# Zero-skew merging point under Elmore delay

## Result

Two clock subtrees are joined by a uniform wire of length $L$, and the clock enters that wire at a tap. Subtree 1 has delay $t_1$ and capacitance $C_1$, and subtree 2 has delay $t_2$ and capacitance $C_2$. The wire has resistance $r$ and capacitance $c$ per unit length. The clock reaches the sinks of both subtrees with equal Elmore delay when the tap lies at the distance $xL$ from the root of subtree 1, with

$$x=\frac{t_2-t_1+rL\left(C_2+\tfrac12 cL\right)}{rL\left(C_1+C_2+cL\right)} .$$

The tap lies on the wire if $0\le x\le 1$, which is the pair of conditions

$$t_1-t_2\le rL\left(C_2+\tfrac12 cL\right),\qquad t_2-t_1\le rL\left(C_1+\tfrac12 cL\right).$$

If $x$ lies outside this interval, a wire of length $L$ has no balanced tap for the given subtrees. With the subtrees unchanged, balance then requires a longer wire, and the shortest balanced connection has its tap at the root of the slower subtree:

- For $x<0$, the tap is at root 1, and the wire to root 2 has length
$$L'=\frac{1}{c}\left[\sqrt{C_2^2+\frac{2c\,(t_1-t_2)}{r}}-C_2\right].$$
- For $x>1$, the tap is at root 2, and the wire to root 1 has length
$$L'=\frac{1}{c}\left[\sqrt{C_1^2+\frac{2c\,(t_2-t_1)}{r}}-C_1\right].$$

## Conventions

- Each subtree is a passive tree of resistors, with capacitors from its nodes to ground. All sinks of subtree $i$ have the same Elmore delay $t_i$, counted from its root. $C_i$ is the sum of all its capacitances, including any capacitance at the root.
- The Elmore delay from a driven node to a sink is $\sum_k R_k C_k^{\downarrow}$. The sum runs over the resistors on the path, and $C_k^{\downarrow}$ is the total capacitance downstream of resistor $k$.
- $L$ is the shortest wire length that connects the two roots. The quantities $r$, $c$ and $L$ are positive, and $C_1$, $C_2$, $t_1$, $t_2$ are not negative.
- The skew is the delay to the sinks of subtree 1 minus the delay to the sinks of subtree 2. A positive skew means that subtree 1 is clocked later.
- The abbreviation $C_t=C_1+C_2+cL$ denotes the total capacitance behind the tap.

## Example: two chiplets on a silicon interposer

A model interposer carries one clock line between the clock inputs of two chiplets. The line is 4 mm long, with an assumed resistance of 10 Ω/mm and an assumed capacitance of 0.2 pF/mm. The clock network of each chiplet is modelled as a passive subtree with these assumed values:

| Quantity | Chiplet 1 | Chiplet 2 |
|---|---|---|
| Assumed capacitance | 0.6 pF | 1.0 pF |
| Assumed internal delay | 30 ps | 20 ps |

The two parts of the formula are

$$rL\left(C_2+\tfrac12cL\right)\quad\text{and}\quad rLC_t ,$$

which equal 56 ps and 96 ps. The merging fraction is therefore $x=$ 0.479, and the tap lies 1.92 mm from chiplet 1. From the tap, the sinks of both chiplets have the delay 45.2 ps.

Now let chiplet 1 have the larger assumed internal delay of 90 ps, with all other values unchanged. The formula gives $x=$ −0.146, which is negative. The tap moves to the clock input of chiplet 1, and the wire to chiplet 2 needs the length $L'=$ 4.75 mm. The detour adds 0.747 mm to the direct connection.

At what internal delay of chiplet 1 does the direct wire stop being long enough for balance? The plot shows the total wire length and the distance of the tap from chiplet 1 against $t_1$, with $t_2=$ 20 ps, $C_1=$ 0.6 pF, $C_2=$ 1.0 pF and the wire's $r$ and $c$ held fixed. The tap moves linearly towards chiplet 1 and reaches its clock input at $t_1=$ 76 ps; beyond this delay it stays there, and the wire must grow longer than 4 mm.

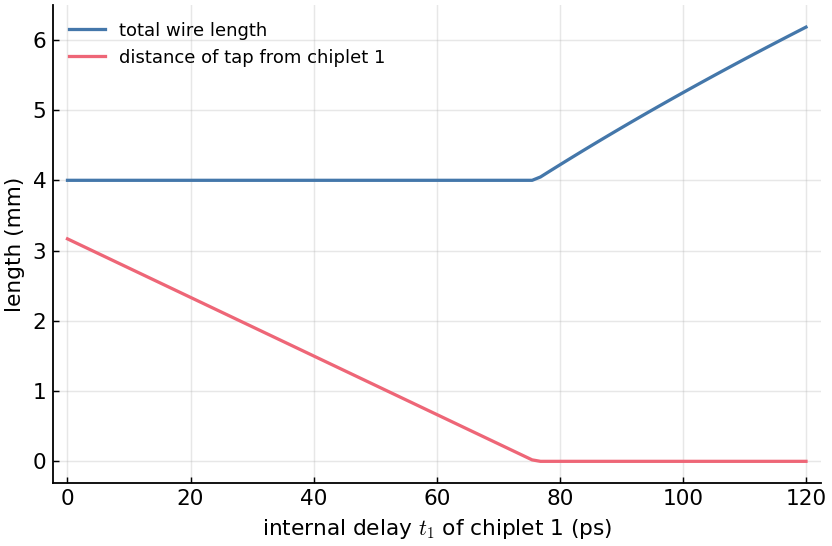

## First derivation: sums along the two paths

This route computes both delays from the Elmore sum and equates them.

**Delay of one branch.** Let a branch of length $\ell$ run from the tap to a root with capacitance $C$ behind it. A wire element $ds$ at the distance $s$ from the tap has resistance $r\,ds$. Downstream of it lie the rest of the branch, with capacitance $c(\ell-s)$, and the subtree, with capacitance $C$. The Elmore sum over the branch becomes an integral:

$$\int_0^{\ell} r\left[C+c(\ell-s)\right]ds=r\ell C+\tfrac12 rc\,\ell^2 .$$

The resistors inside the subtree see the same downstream capacitances as before the connection, so they contribute the unchanged delay $t_i$.

**Delays to the sinks.** Let the tap be at an arbitrary fraction $y$ of the wire, counted from root 1. The branch lengths are $yL$ and $(1-y)L$, and the delays from the tap are

$$D_1(y)=t_1+ryLC_1+\tfrac12rcL^2y^2,$$

$$D_2(y)=t_2+r(1-y)LC_2+\tfrac12rcL^2(1-y)^2 .$$

**Difference.** Since $y^2-(1-y)^2=2y-1$, the quadratic terms cancel:

$$D_1(y)-D_2(y)=t_1-t_2+ryLC_1-r(1-y)LC_2+\tfrac12rcL^2(2y-1).$$

Collecting the terms with $y$ gives

$$D_1(y)-D_2(y)=rLC_t\,y-\left[t_2-t_1+rL\left(C_2+\tfrac12cL\right)\right].$$

**Balance.** The coefficient $rLC_t$ is positive, so this linear function of $y$ has one zero. Setting it to zero and dividing by $rLC_t$ yields the stated $x$.

**The path to the tap.** A resistor $R_s$ between the clock source and the tap lies on the paths to all sinks. It has the capacitance $C_t$ of the joined tree downstream, together with any capacitance placed between it and the tap. It adds the same amount to $D_1$ and $D_2$, and the balance condition is unchanged.

## Second derivation: a voltage ramp and a weighted integral

This route starts from the circuit equations of the wire. It finds the tap from a moment balance, without computing the delay of either branch.

**The ramp state.** Let the tap voltage be $\alpha t$ with a constant slope $\alpha>0$. Seek a state in which every node follows the same ramp with its own constant lag. On the wire, with position $s$ counted from root 1 to root 2,

$$v(s,t)=\alpha\left[t-u(s)\right].$$

The current towards larger $s$ is $i=-(1/r)\,\partial v/\partial s=\alpha u'/r$. Charge conservation requires $\partial i/\partial s=-c\,\partial v/\partial t=-c\alpha$. Away from the tap, the lag therefore satisfies

$$u''=-rc .$$

**Conditions at the ends.** Every capacitor in subtree $i$ charges at the rate $\alpha$, so the subtree takes the current $\alpha C_i$. At root 1 this current flows towards smaller $s$, and at root 2 towards larger $s$:

$$u'(0)=-rC_1,\qquad u'(L)=rC_2 .$$

**Condition at the tap.** Let the tap be at $s=p$, where $u$ is continuous. The source supplies the charging current of all capacitances, $\alpha C_t$, which divides into the two branches. The slope of $u$ therefore jumps by

$$u'(p^+)-u'(p^-)=rC_t .$$

**Lag inside a subtree.** A resistor $R_k$ in a subtree carries the current $\alpha C_k^{\downarrow}$ and has the voltage drop $\alpha R_kC_k^{\downarrow}$. The sum of these drops from root $i$ to a sink is $\alpha t_i$. The sinks of subtree $i$ therefore lag behind their root by $t_i$. The same argument applied to the wire elements identifies the total lag with the Elmore delay from the tap.

**Approach to the ramp state.** Let $w$ be the deviation of the actual voltages from the ramp state. It obeys the same circuit equations with the tap held at zero. Its stored energy $E$ falls at the rate of the dissipated power $P$. By the Cauchy–Schwarz inequality, the deviation at any node obeys $w^2\le R_{\max}P$, where $R_{\max}$ is the largest path resistance from the tap to a node. Summing $\tfrac12Cw^2$ over all capacitances gives $E\le\tfrac12C_tR_{\max}P$, and hence

$$\frac{dE}{dt}=-P\le-\frac{2E}{R_{\max}C_t}.$$

The energy of the deviation decays at least exponentially, so the network approaches the ramp state from any initial state of finite energy.

**Weighted integral.** Multiply $u''=-rc$ by $s$ and integrate over the two parts of the wire. Integration by parts gives

$$\int_0^p su''\,ds=p\,u'(p^-)-u(p)+u(0),$$

$$\int_p^L su''\,ds=L\,u'(L)-u(L)-p\,u'(p^+)+u(p).$$

The right-hand side of the differential equation contributes $-rc\int_0^L s\,ds=-\tfrac12rcL^2$. In the sum, $u(p)$ cancels:

$$L\,u'(L)+u(0)-u(L)-p\left[u'(p^+)-u'(p^-)\right]=-\tfrac12rcL^2 .$$

Inserting the end slope and the jump gives

$$p\,rC_t=rLC_2+\tfrac12rcL^2+u(0)-u(L).$$

**Balance.** The sinks of the two subtrees have the lags $u(0)+t_1$ and $u(L)+t_2$. They are equal when $u(0)-u(L)=t_2-t_1$. Thus

$$p=\frac{t_2-t_1+rL\left(C_2+\tfrac12cL\right)}{rC_t},$$

and $x=p/L$ is the stated result.

**Reading as a centre of capacitance.** The last equation can be written as

$$p=\frac{C_2L+cL\cdot\tfrac12L}{C_t}+\frac{t_2-t_1}{rC_t}.$$

The first term is the centroid of the capacitances, with $C_1$ at $s=0$, $C_2$ at $s=L$ and the wire capacitance spread evenly between them. For equal internal delays the tap lies at this centroid. The second term moves it towards the slower subtree. In the example, the centroid is 2.33 mm from chiplet 1, and the delay term shifts the tap by −0.417 mm.

## Proof of the lengthening rule

Let the tap be connected to the roots by branches of lengths $\ell_1,\ell_2\ge0$, with $\ell_1+\ell_2\ge L$. The first derivation gives the branch delays

$$f_i(\ell)=r\ell\left(C_i+\tfrac12c\ell\right),$$

which increase strictly with $\ell$ and vanish at $\ell=0$.

Let $x<0$. The numerator of $x$ is then negative, which means $t_1-t_2>f_2(L)$. Balance requires

$$f_2(\ell_2)=t_1-t_2+f_1(\ell_1)\ge t_1-t_2>f_2(L).$$

Hence $\ell_2>L$, and a connection of total length $L$ is excluded. Let $L'$ be the length with $f_2(L')=t_1-t_2$. The inequality gives $\ell_2\ge L'$, so the total length is at least $L'$. This bound is reached with $\ell_1=0$ and $\ell_2=L'$, which places the tap at root 1.

The condition for $L'$ is the quadratic equation

$$\tfrac12cL'^2+C_2L'-\frac{t_1-t_2}{r}=0,$$

and its positive root is the stated length. The case $x>1$ follows by exchanging the labels 1 and 2, which replaces $x$ by $1-x$.

Inserting $L'$ for $L$ in the merging formula makes its numerator zero. The formula then returns $x=0$, in agreement with the tap at root 1.

## Consequences

**Limiting cases.** For $t_1=t_2$ and $C_1=C_2$, the tap lies at the midpoint. For $t_1=t_2$ and $c\to0$, the fraction becomes $x=C_2/(C_1+C_2)$, so the tap lies nearer to the larger load. For $C_1=C_2=0$, it becomes

$$x=\frac12+\frac{t_2-t_1}{rcL^2}.$$

**Misplaced tap.** The difference found in the first derivation can be written as

$$D_1(y)-D_2(y)=rLC_t\,(y-x).$$

The skew is proportional to the displacement of the tap. In the first example, a tap at the midpoint has a skew of 2 ps.

**Changed wire resistance.** Let $r$ rise uniformly to $(1+\varepsilon)r$ after the tap has been fixed at $x$, with the subtrees unchanged. At balance, the wire delay to root 1 exceeds that to root 2 by $t_2-t_1$. This difference is proportional to $r$, so the new skew is

$$\varepsilon\,(t_2-t_1).$$

For $\varepsilon=$ 0.1, the first example gives −1 ps. Subtrees with equal internal delays stay balanced under this change.

**Changed wire capacitance.** Let $c$ rise uniformly to $(1+\varepsilon)c$ instead. The quadratic parts of the branch delays give the skew

$$\tfrac12\varepsilon rcL^2\left[x^2-(1-x)^2\right]=\varepsilon rcL^2\left(x-\tfrac12\right).$$

For the same $\varepsilon$, the first example gives −0.0667 ps. A tap at the midpoint stays balanced under this change.

**Changed input load.** An extra capacitance $\delta C$ at root 1 lies downstream of the first branch but of no resistor inside the subtree. It delays subtree 1 by $rxL\,\delta C$ relative to subtree 2. With $\delta C=$ 0.05 pF, the first example acquires a skew of 0.958 ps.

**Extra load in place of extra length.** For $x<0$, the direct wire can also be balanced with its tap at root 1 by adding a capacitance $K$ at root 2. The condition $rL(C_2+K+\tfrac12cL)=t_1-t_2$ gives

$$K=\frac{t_1-t_2}{rL}-C_2-\tfrac12cL .$$

Replacing $t_1-t_2$ by $rL'(C_2+\tfrac12cL')$ turns this into

$$K=(L'-L)\left[\frac{C_2}{L}+c\,\frac{L'+L}{2L}\right].$$

Since $L'>L$, the bracket exceeds $c$, and $K$ exceeds the capacitance $c(L'-L)$ of the detour. In the second example, the added load is 0.350 pF, against 0.149 pF for the detour.

**Further merging.** For $0\le x\le1$, the joined tree is itself a subtree with its root at the tap. Its capacitance and delay are

$$C_m=C_1+C_2+cL,\qquad t_m=t_1+rxL\left(C_1+\tfrac12cxL\right).$$

For a lengthened wire, $C_m=C_1+C_2+cL'$, and $t_m$ is the larger of $t_1$ and $t_2$. These two numbers are the data that the formula needs for the next merger. In the first example they are 2.40 pF and 45.2 ps.

## What each route assumes

Both routes assume a uniform wire, passive subtrees with fixed resistances and capacitances, capacitances to ground, and equal delays of all sinks within a subtree. Inductance and coupling to other signals are absent from the model.

**The path sums** take the Elmore sum as the definition of delay. They need the tree structure, which gives each resistor a definite downstream capacitance. No input waveform enters.

**The ramp and weighted integral** take delay as the constant lag behind a linear voltage ramp after the transient has decayed. They need Ohm's law and charge conservation on the wire, together with the slope and jump conditions at the roots and the tap. The Elmore sum enters through the given values $t_1$ and $t_2$, which the voltage drops inside the subtrees identify with lags.

The balance proved by both routes concerns the Elmore delay, which equals the ramp lag. Equality of the times at which two sinks cross a chosen voltage after a step is a different condition and does not enter either proof.